Lowest potential modes are back for the depleted transistor: gate at the left foot of the salmon curve, bottom of the depleted layer at 16 nm. The semiconductor is invented, $\varepsilon_s = 14.5$. All four insulators have the same equivalent oxide thickness, 2.3 nm.

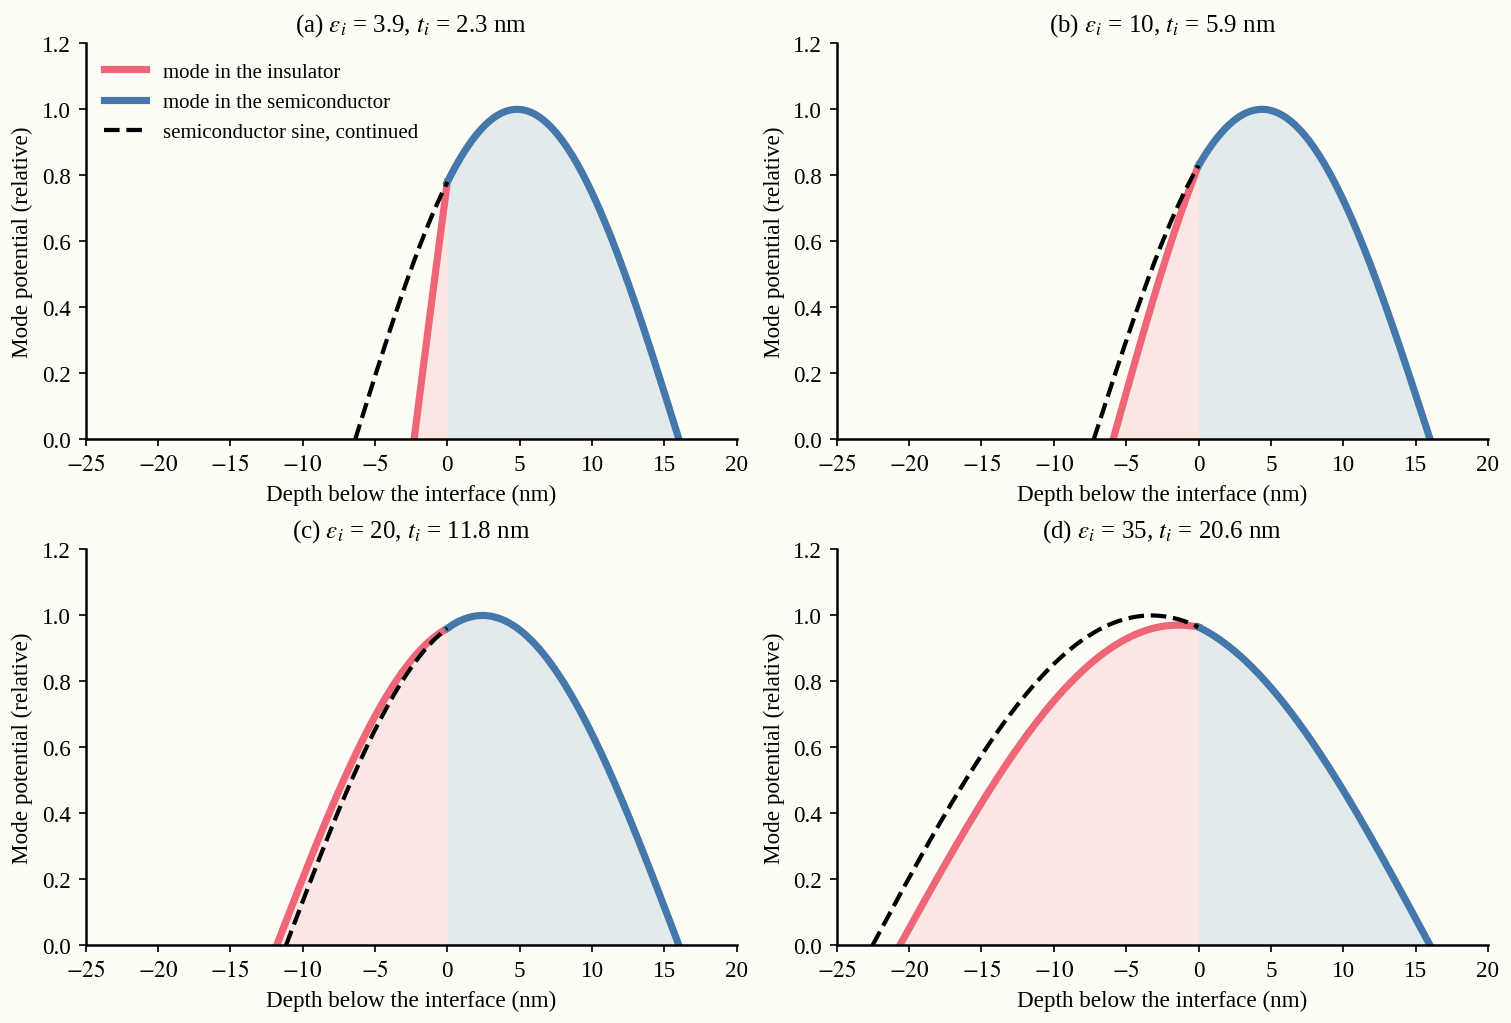

The dashed line is the useful one. It carries the blue curve on past the interface, and the two together make one arch, half a wavelength of the semiconductor sine. The width from the dashed foot to the blue foot at 16 nm is therefore the scale length $\Lambda$, and the mode dies away along the channel as $e^{-\pi y/\Lambda}$. No axis shows $\Lambda$, but a ruler gets it.

Comparing the left feet, dashed against salmon: in just one panel the dashed foot lies nearer the interface. There $\Lambda$ is smaller than the total thickness $t_i + t_s$; in the other three it is larger. So along this series $\Lambda$ must equal $t_i + t_s$ twice.

One of the two is plain. At $\varepsilon_i = \varepsilon_s$ there is no dielectric boundary and a single sine spans both layers. That happens at $t_i = 2.3 \times 14.5/3.9 = 8.6$ nm, between (b) and (c).

The other must lie between (c) and (d), where the permittivities are already well apart. Idea: the mismatch acts only through the kink, since $\varepsilon\,\mathrm{d}\phi/\mathrm{d}x$ is continuous across the interface ($\phi$ is the mode potential, $x$ the depth). If the crest sits exactly on the interface, both slopes are zero and there is nothing to kink. Each layer then holds a quarter wave with the same wavenumber, so $t_i = t_s = 16$ nm, whatever the permittivities.

Test with the crests of the semiconductor sine. I read +2.4 nm in (c) and, on the dashed part, −3.3 nm in (d). Straight-line interpolation in $t_i$ puts the crest at zero for

$$t_i \approx 11.8 + 8.8 \times \frac{2.4}{5.7} \approx 15.5\ \text{nm}.$$

Near enough to 16 for a straight line through two points. The idea holds.

That gives two scale lengths without solving for a root:

- $\varepsilon_i = 14.5$: $\Lambda = 8.6 + 16 = 24.6$ nm
- $\varepsilon_i = 16 \times 3.9/2.3 \approx 27$: $\Lambda = 16 + 16 = 32$ nm

So between (c) and (d) there is an insulator with nearly twice the semiconductor's permittivity whose $\Lambda$ is just the summed thickness. $\Lambda = t_i + t_s$ is therefore no proof of matched dielectrics.

For the 37 nm channel I have in mind, I laid the ruler from dashed foot to blue foot in (d). The channel is shorter than $\Lambda$. Equal oxide thickness on paper has not kept the lateral decay equal, and at that length the higher modes have to go in before I quote any threshold shift.

The calculation behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
